**The law under comment.** A travelling extensional wave of angular frequency $\omega=2\pi f$ and strain amplitude $e_0$ crosses a model beam of amorphous silicon nitride. Resonant absorption by tunnelling systems gives

$$Q^{-1}=\frac{\pi C\tanh(\hbar\omega/2k_BT)}{\sqrt{1+I/I_c}},\qquad C=\frac{P_0g^2}{\rho v^2}.$$

Here $Q^{-1}$ is the absorbed power density divided by $\omega$ times the wave's energy density, $I$ is the local intensity, $\rho$ the mass density and $v$ the wave speed. The comments below supply the premises and then invert the law.

**The problem.** These readings, made for the exercise and rounded as data are, hold at $f=$ 100 MHz and $T=$ 10 mK, with other losses subtracted.

| Reading | $I$ (W/m²) | $q=Q^{-1}$ |
|---|---|---|
| 1 | 2 × 10⁻⁷ | 8.95 × 10⁻⁵ |
| 2 | 8 × 10⁻⁶ | 3.45 × 10⁻⁵ |
| 3 | 2 × 10⁻⁶ | 5.93 × 10⁻⁵ |

Each $q$ has an independent standard error of 1 per cent. The temperature has a standard error of 0.2 mK, and the intensity scale a common one of 5 per cent. Infer $C$ and $I_c$ from readings 1 and 2, and test the law on reading 3.

**On "$P_0$" and "$g$": factors of two.** Take $H=\tfrac12(\Delta\sigma_z+\Delta_0\sigma_x)$ with $\Delta\ge0$, density $P_0/\Delta_0$ per volume in $(\Delta,\Delta_0)$, and strain coupling $g\,e\,\sigma_z$, so that $\delta\Delta=2ge$. With $E=\sqrt{\Delta^2+\Delta_0^2}$ and $u=\Delta_0/E$, the density in $(E,u)$ is $P_0/(u\sqrt{1-u^2})$. The matrix element of $\sigma_z$ between the eigenstates has magnitude $u$, so the Rabi frequency is $\Omega=uge_0/\hbar$.

**On the absorption of one system.** Let $ge_0$ be much smaller than $\hbar\omega$. At detuning $\delta=E/\hbar-\omega$, the steady Bloch equations give the net excitation rate

$$\Gamma=\frac{\tfrac12\Omega^2T_2\tanh(E/2k_BT)}{1+\delta^2T_2^2+\Omega^2T_1T_2}.$$

**On the square root.** Let one-phonon relaxation set $T_1=\tau/u^2$, since its rate contains the same squared matrix element, and let $T_2$ be common to all resonant systems. Then $s=\Omega^2T_1T_2=(ge_0/\hbar)^2\tau T_2$ does not depend on $u$. For a width $\sqrt{1+s}/T_2$ much smaller than $\omega$, the hyperbolic tangent is taken at $E=\hbar\omega$, and

$$\int_{-\infty}^{\infty}\frac{T_2\,d\delta}{1+s+\delta^2T_2^2}=\frac{\pi}{\sqrt{1+s}},\qquad \int_0^1\frac{u\,du}{\sqrt{1-u^2}}=1.$$

The absorbed power density is therefore $\tfrac{\pi}{2}\omega P_0g^2e_0^2\tanh(\hbar\omega/2k_BT)/\sqrt{1+s}$. Division by $\omega\cdot\tfrac12\rho v^2e_0^2$ gives the law. Since $I=\tfrac12\rho v^3e_0^2$, setting $s=I/I_c$ yields

$$I_c=\frac{\hbar^2\rho v^3}{2g^2\tau T_2}.$$

**On the inversion.** The law makes $1/q^2$ linear in $I$. With $R=(q_1/q_2)^2$,

$$I_c=\frac{I_2-RI_1}{R-1},\qquad C=\frac{q_1\sqrt{1+I_1/I_c}}{\pi\tanh x},\qquad x=\frac{\hbar\omega}{2k_BT}.$$

The readings give $I_c=$ 1.16 × 10⁻⁶ W/m² and $C=$ 1.31 × 10⁻⁴.

**On the errors.** To first order, differentiation gives

$$\frac{dI_c}{I_c}=-B\left(\frac{dq_1}{q_1}-\frac{dq_2}{q_2}\right),\quad B=\frac{2(I_c+I_1)(I_c+I_2)}{I_c(I_2-I_1)},$$

$$\frac{dC}{C}=A_1\frac{dq_1}{q_1}+(1-A_1)\frac{dq_2}{q_2}+\frac{2x}{\sinh2x}\frac{dT}{T},\quad A_1=\frac{I_2(1+I_1/I_c)}{I_2-I_1}.$$

A common intensity scale factor multiplies $I_c$ and leaves $C$ unchanged. Adding independent contributions in quadrature gives relative standard errors of 6.3 per cent for $I_c$ and 2.3 per cent for $C$. Here $B=$ 2.75; it tends to 2 for $I_1\ll I_c\ll I_2$. The thermometer contributes more to the error of $C$ than the two loss readings do.

**On testing the premise about $T_1$.** Linear interpolation of $1/q^2$ predicts $q_3=$ 5.87 × 10⁻⁵. With $\lambda=(I_3-I_1)/(I_2-I_1)$, the prediction has logarithmic weights $w_1=(1-\lambda)q_3^2/q_1^2$ and $w_2=\lambda q_3^2/q_2^2$. The logarithmic difference from the reading has standard error $r\sqrt{1+w_1^2+w_2^2}$, where $r$ is the relative error of one reading. The difference is 0.77 standard errors.

If $T_1$ and $T_2$ were instead both independent of $u$, then $s\propto u^2$, and the factor $1/\sqrt{1+I/I_c}$ would become $F(y)=\arctan(\sqrt y)/\sqrt y$, with $y=I/I_c'$. Fitted to readings 1 and 2, this law predicts $q_3=$ 5.70 × 10⁻⁵. With $L_i=d\ln F/d\ln y$ at reading $i$, its weights are $w_2=(L_3-L_1)/(L_2-L_1)$ and $w_1=1-w_2$. The difference is now 3.2 standard errors, so the data favour the square-root law over this alternative.

Between readings 1 and 2, where the two fitted curves meet, the arctangent law runs below the square-root law, and reading 3 lies closer to the latter. The curves give $Q^{-1}$ against $I$ for both laws at $f=$ 100 MHz and $T=$ 10 mK, with the three readings as points. The vertical line marks the $I_c$ inferred from the square-root law.

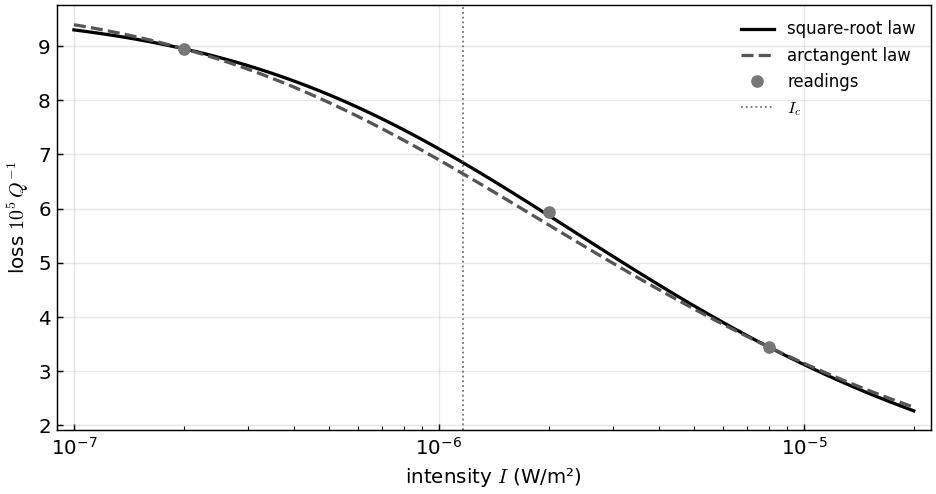

**On what remains joined.** For an assumed density of 3000 kg/m³ and an assumed speed of 9000 m/s, $P_0g^2=C\rho v^2=$ 3.18 × 10⁷ J/m³. The loss fixes this product, not its factors. An assumed $g=$ 1 eV gives $P_0=$ 1.24 × 10⁴⁵ J⁻¹ m⁻³ and $\sqrt{\tau T_2}=$ 2.02 × 10⁻⁵ s. These are values of the model. With the assumed parameters held fixed, $P_0$ has the relative error of $C$, and $\sqrt{\tau T_2}$ has half that of $I_c$. At the largest intensity $ge_0/\hbar\omega=$ 2.1 × 10⁻⁴, which agrees with the weak-drive premise.